# Highest indium content for a required gallium neighbourhood in GaInP

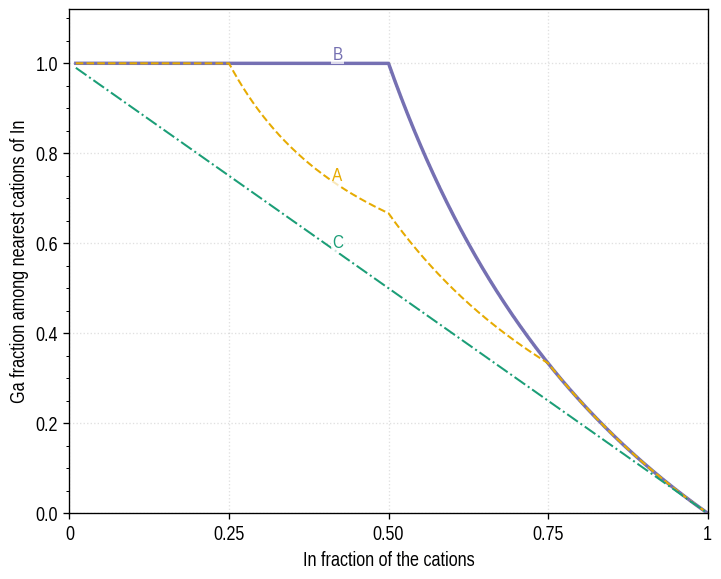

## Description

The horizontal axis is the indium fraction of the cations in (Ga,In)P, from 0 to 1. The vertical axis is the gallium fraction among the nearest cations of an indium atom, averaged over all indium atoms. A height of 1 means that no indium atom has another as nearest cation. Three curves start near the top left and meet at zero at the bottom right.

**Curve C**, teal and dash-dotted, is a straight diagonal. It gives the expectation for random mixing.

**Curve B**, solid blue-violet, is the upper limit for a single (001) cation layer, counting only the four neighbours within the layer. It runs flat along the top as far as indium fraction 0.50, turns a sharp corner and falls, steeply at first and then more gently.

**Curve A**, dashed yellow, is the upper limit for the bulk crystal, where each cation has twelve nearest cations. It lies on B along the top, but leaves it at 0.25. It then descends in sagging arcs, with further corners at 0.50, where its height is about 0.67, and at 0.75, where it rejoins B. From there the two are indistinguishable.

Both limits come from counting neighbours on ideal lattice sites. No energy or temperature enters, so they say what an arrangement can achieve, not what growth will deliver.

## What it means

The first corner of each limit marks the largest indium content at which every indium atom can still be isolated from the others. In the bulk, the four cations around a phosphorus atom are all nearest neighbours of one another, so only one of them may be indium: one quarter. A single layer is a square net, which can be filled like a chessboard: one half.

Beyond 0.75 the difference in geometry no longer matters. Gallium is now dilute enough to be isolated in either case, and all its neighbours can be indium. The limit then depends only on the ratio of gallium to indium atoms, whatever the number of neighbours.

## Choosing the indium fraction

**No indium neighbours at all.** Choose at most 0.25 for bulk material. The layer limit of 0.50 applies only if contacts to adjacent cation layers are irrelevant to the purpose.

**A few indium neighbours allowed.** Convert the tolerance into a height and go across to the dashed curve. An average of two indium atoms among twelve neighbours means a height of $10/12\approx0.83$, which the curve reaches at an indium fraction of about 0.33. The random line has this height at about 0.17, so ideal ordering doubles the indium content that meets the requirement. For a tolerance of three, the height is 0.75; the crossing on the same arc gives the new maximum.

**Greatest possible effect of ordering on this neighbour count.** Compare the vertical distance from C to each limit. In the bulk it is largest at the first corner, where it is $1.00-0.75=0.25$. At equal composition it is only about $0.67-0.50=0.17$, or two neighbours out of twelve. For the single layer the widest opening is at 0.50.

**Lattice matching to GaAs.** This fixes the indium fraction near 0.48, well to the right of the bulk corner. The dashed curve is just below 0.7 there, so even the best arrangement leaves each indium atom with almost four indium neighbours on average. If isolation is essential, the composition has to move towards 0.25, and the lattice match is lost.

A sample that falls on C need not be random. CuPt-type order, which is known in GaInP layers, gives six gallium neighbours out of twelve at equal composition when perfect, exactly the random value. To verify the order in a chosen material, measure the second cation shell as well: in that structure, all six second neighbours of an indium atom are gallium.